PENETRATION DEPTH OF A QUARTER-WAVE MIRROR AND EFFECTIVE LENGTH OF A VCSEL CAVITY

RESULT

A mirror of alternating quarter-wave layers with indices n_L < n_H is designed for vacuum wavelength λ₀ and lit from a medium of index n_i. Put p = n_L/n_H and Δn = n_H − n_L. As the number of layer pairs grows, the following holds at the design frequency.

(a) The group delay τ on reflection corresponds to the one-way optical length

cτ/2 = (λ₀/4) · q/(1 − p),

where q = n_L/n_i if the first layer is the low-index one, and q = n_i/n_H if it is the high-index one. When n_L ≤ n_i ≤ n_H, q is the low-to-high index ratio at the first interface.

(b) The penetration depth, measured in the incident medium, is L_pen = cτ/(2n_i). For a low-index first layer and n_i = n_H it equals pλ₀/(4Δn), whose ratio to λ₀/(4Δn) tends to 1 as p → 1. For a high-index first layer it equals λ₀/(4Δn).

(c) A cavity layer of length L_c between two such mirrors has the effective length

L_eff = L_c + L_top + L_bottom,

with L_top and L_bottom the penetration depths of the two mirrors. A small change dL_c shifts the resonance by dω/ω₀ = −dL_c/L_eff.

(d) For a low-index first layer, n_i = n_H and a weak absorption coefficient α common to all mirror layers, the reflectance falls to first order in α by

1 − R = 2αL_pen · [1 + (1 − p)/(p(1 + p))],

which approaches 2αL_pen as p → 1.

PREMISES AND CONVENTIONS

Plane waves fall at normal incidence on isotropic, nonmagnetic layers. Indices do not depend on frequency near ω₀ = 2πc/λ₀, and the layers are lossless until step 7. The time factor is exp(−iωt), so exp(ikz) travels towards +z. The magnetic field H is scaled by the vacuum impedance, so that a forward wave has H = nE and a backward wave H = −nE. The layer thicknesses are d_L = λ₀/(4n_L) and d_H = λ₀/(4n_H). The mirror has N pairs and ends at a lossless half-space of index n_s. Steps 1 to 4 treat the order low, high, low, high, … seen from the incident side.

PROOF

Step 1: one layer. In a layer of index n and phase thickness δ = nωd/c,

E = A exp(ikz) + B exp(−ikz), H = n[A exp(ikz) − B exp(−ikz)].

Expressing A and B through the fields at z = d gives

E(0) = E(d) cos δ − (i/n) H(d) sin δ,
H(0) = H(d) cos δ − i n E(d) sin δ.   (1)

E and H are continuous at every interface, and so is the admittance Y = H/E. Both kinds of layer have the same phase thickness δ = π/2 + ε, with ε = (π/2)(ω − ω₀)/ω₀. Hence cos δ = −sin ε and sin δ = cos ε. With t = tan ε, dividing the two lines of (1) shows that a layer turns the admittance Y behind it into

G_n(Y) = n(n − itY)/(Y − int)   (2)

in front of it. At ω₀ this is n²/Y.

Step 2: one pair. Applying (2) first for the high-index layer and then for the low-index layer gives

F(Y, t) = n_L[(n_L − n_H t²)Y − i t n_H(n_L + n_H)] / [n_H² − n_L n_H t² − i t(n_L + n_H)Y].   (3)

At t = 0 this is F = p²Y. Differentiating (3) at t = 0 with Y held fixed gives

∂F/∂t = −i(1 + p)(n_L − p²Y²/n_H).   (4)

Since dt/dε = 1 at ε = 0, (4) is also the derivative with respect to ε.

Step 3: N pairs. Build the mirror from the back, with Y_0 = n_s and Y_{k+1} = F(Y_k, t). At ω₀ this gives Y_k = n_s p^(2k). Let D_k = dY_k/dε at ε = 0. Then D_0 = 0, and the chain rule with (4) gives

D_{k+1} = p²D_k − i(1 + p)(n_L − p²Y_k²/n_H).

Unrolling this linear recursion leaves two geometric sums. The first is Σ p^(2k) = (1 − p^(2N))/(1 − p²). The second is Σ p^(2(N−1−k)) p^(4k) = p^(2N−2)(1 − p^(2N))/(1 − p²). Both run from k = 0 to N − 1. Therefore

D_N = −i · (1 − p^(2N))/(1 − p) · (n_L − n_s² p^(2N)/n_H).   (5)

Step 4: phase and delay. At the front face E = 1 + r and H = n_i(1 − r), so r = (n_i − Y_N)/(n_i + Y_N). Take N large enough that Y_N < n_i at ω₀; then r is positive there. Differentiation gives

d(ln r)/dε = −2n_i D_N/(n_i² − Y_N²).

By (5) this is imaginary. Thus |r| is stationary at ω₀, and the phase φ of r has the slope

dφ/dε = 2n_i(1 − p^(2N))(n_L − n_s² p^(2N)/n_H) / [(1 − p)(n_i² − n_s² p^(4N))].   (6)

Because p < 1, the powers of p vanish as N → ∞, and dφ/dε → 2q/(1 − p) with q = n_L/n_i.

For a pulse whose spectrum is narrow enough to use φ(ω₀) + τ(ω − ω₀) and constant |r|, each component acquires the factor exp[iτ(ω − ω₀)]. This delays the envelope by τ = dφ/dω. With dε/dω = π/(2ω₀),

τ = πq/[ω₀(1 − p)], hence cτ/2 = (λ₀/4) q/(1 − p).

A reflector of frequency-independent phase, placed a distance L behind the front face in the medium n_i, delays the pulse by 2n_iL/c. Equating the delays gives L_pen = cτ/(2n_i). For n_i = n_H one has q = p, and n_H(1 − p) = Δn yields L_pen = pλ₀/(4Δn).

Step 5: the opposite layer order. Equations (1) keep their form if E and H are exchanged and every index is replaced by its reciprocal. The same exchange turns r into −r, a constant phase of π that leaves τ unchanged. A stack whose first layer is the high-index one thereby becomes a stack whose first layer has the smaller index, 1/n_H. Step 4 then applies with the ratio (1/n_H)/(1/n_L) = p and with q = (1/n_H)/(1/n_i) = n_i/n_H. Dividing the optical length by n_i gives L_pen = λ₀/[4n_H(1 − p)] = λ₀/(4Δn). This completes (a) and (b).

Step 6: the cavity. Let the cavity layer have index n_c, which is then the incident index n_i of both mirrors. A mode repeats itself after a round trip, so its phase satisfies

2n_cωL_c/c + φ_top(ω) + φ_bottom(ω) = 2πm, with m an integer.

Let this hold at ω₀. Changing L_c by dL_c with the mirrors kept fixed gives, to first order,

(2n_cω₀/c) dL_c + (2n_cL_c/c + τ_top + τ_bottom) dω = 0.

Since τ_top = 2n_cL_top/c and τ_bottom = 2n_cL_bottom/c, the second bracket is 2n_cL_eff/c with L_eff = L_c + L_top + L_bottom. Solving for dω gives (c).

Step 7: absorption. Let α_L and α_H be the absorption coefficients for intensity in the two kinds of layer, with the incident medium lossless. The wavenumber becomes nω/c + iα/2. At ω₀ the phase thickness of layer j becomes π/2 + iα_jd_j/2, so to first order t_j = iα_jd_j/2. For small Y and t_j, applying (2) twice gives

F = p²Y − i n_L(t_L + p t_H) + terms of second order.   (7)

The indices in (2) also acquire small imaginary parts. In (7) they multiply quantities that are already small, so they add terms of second order.

Let D_k now denote the first-order change of Y_k caused by absorption. It obeys D_{k+1} = p²D_k + g_k. Since the lossless Y_k tends to zero, (7) shows that g_k tends to

g = n_L(α_Ld_L + pα_Hd_H)/2.

As p² < 1, D_N tends to g/(1 − p²). From r = (n_i − Y_N)/(n_i + Y_N) with lossless Y_N → 0, the first-order fall of R = |r|² is 4D_N/n_i. In the long-stack limit, therefore,

1 − R = 2q(α_Ld_L + pα_Hd_H)/(1 − p²), with q = n_L/n_i.   (8)

For α_L = α_H = α and n_i = n_H, inserting the thicknesses gives

1 − R = 2αL_A, L_A = λ₀(1 + p²)/[4n_H(1 − p²)].

Dividing by L_pen = pλ₀/[4n_H(1 − p)] gives L_A/L_pen = (1 + p²)/[p(1 + p)] = 1 + (1 − p)/[p(1 + p)]. This is (d). The correction is positive, so 2αL_pen lies below the first-order loss.

NUMERICAL ILLUSTRATION: AN InP/AlGaInAs MIRROR

The design wavelength is λ₀ = 1550 nm. The low-index layers are InP, with the compiled high-frequency dielectric constant 9.6 (Rakita 2019). The model assumes that this constant holds at λ₀, so n_L = √9.6 = 3.098. The AlGaInAs layers have the assumed index n_H = 3.40. The cavity layer has the same index, n_c = n_H, and the length λ₀/n_c. Both mirrors begin with InP, so q = p = 0.9113. Their reflection phases vanish at ω₀, and the round-trip phase is 4π, as resonance requires.

Step 4 uses the linear phase τ(ω − ω₀), which is plotted here with the full reflection phase of a long stack for n_L = 3.098 and n_H = n_i = 3.40. The full phase follows from the solution of Y = F(Y, t), with F from (3), that vanishes at ω₀. The two curves share their slope at ω₀, but the full phase steepens away from it, so a single delay τ describes only a narrow spectrum around the design frequency.

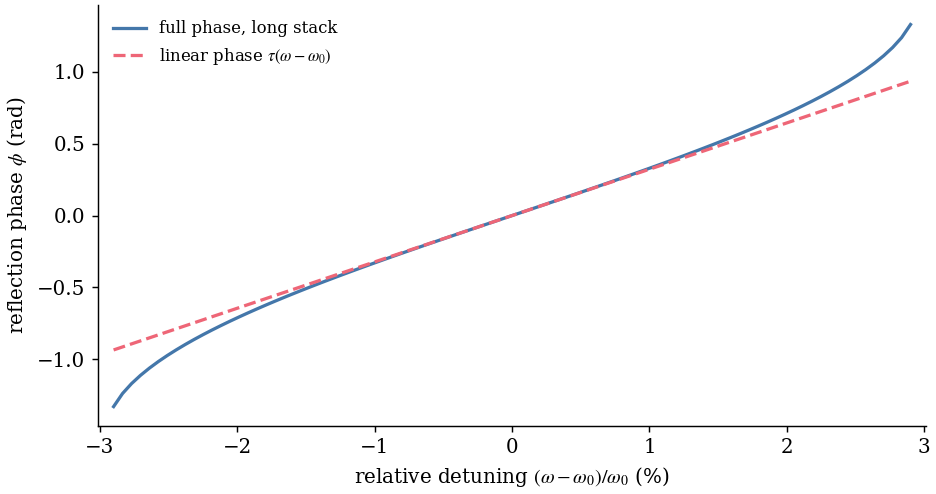

The long-stack formulas give:

Cavity length L_c = 455.9 nm
Penetration depth L_pen = pλ₀/(4Δn) = 1170.8 nm
Low-contrast form λ₀/(4Δn) = 1284.8 nm
Effective length L_eff = L_c + 2L_pen = 2797.5 nm

For a mirror of 40 pairs ending at an InP half-space, (6) gives a penetration depth of 1169.5 nm.

The two mirrors supply 83.7 % of the effective length. Making the cavity layer 1 nm thicker raises the resonance wavelength by λ₀ · (1 nm)/L_eff = 0.554 nm. With reflection phases independent of frequency, the rise would be λ₀ · (1 nm)/L_c = 3.40 nm.

For an assumed absorption coefficient α = 10 cm⁻¹ in all mirror layers, 2αL_pen is 0.234 %, while the first-order loss 2αL_A of the long stack is 0.246 %.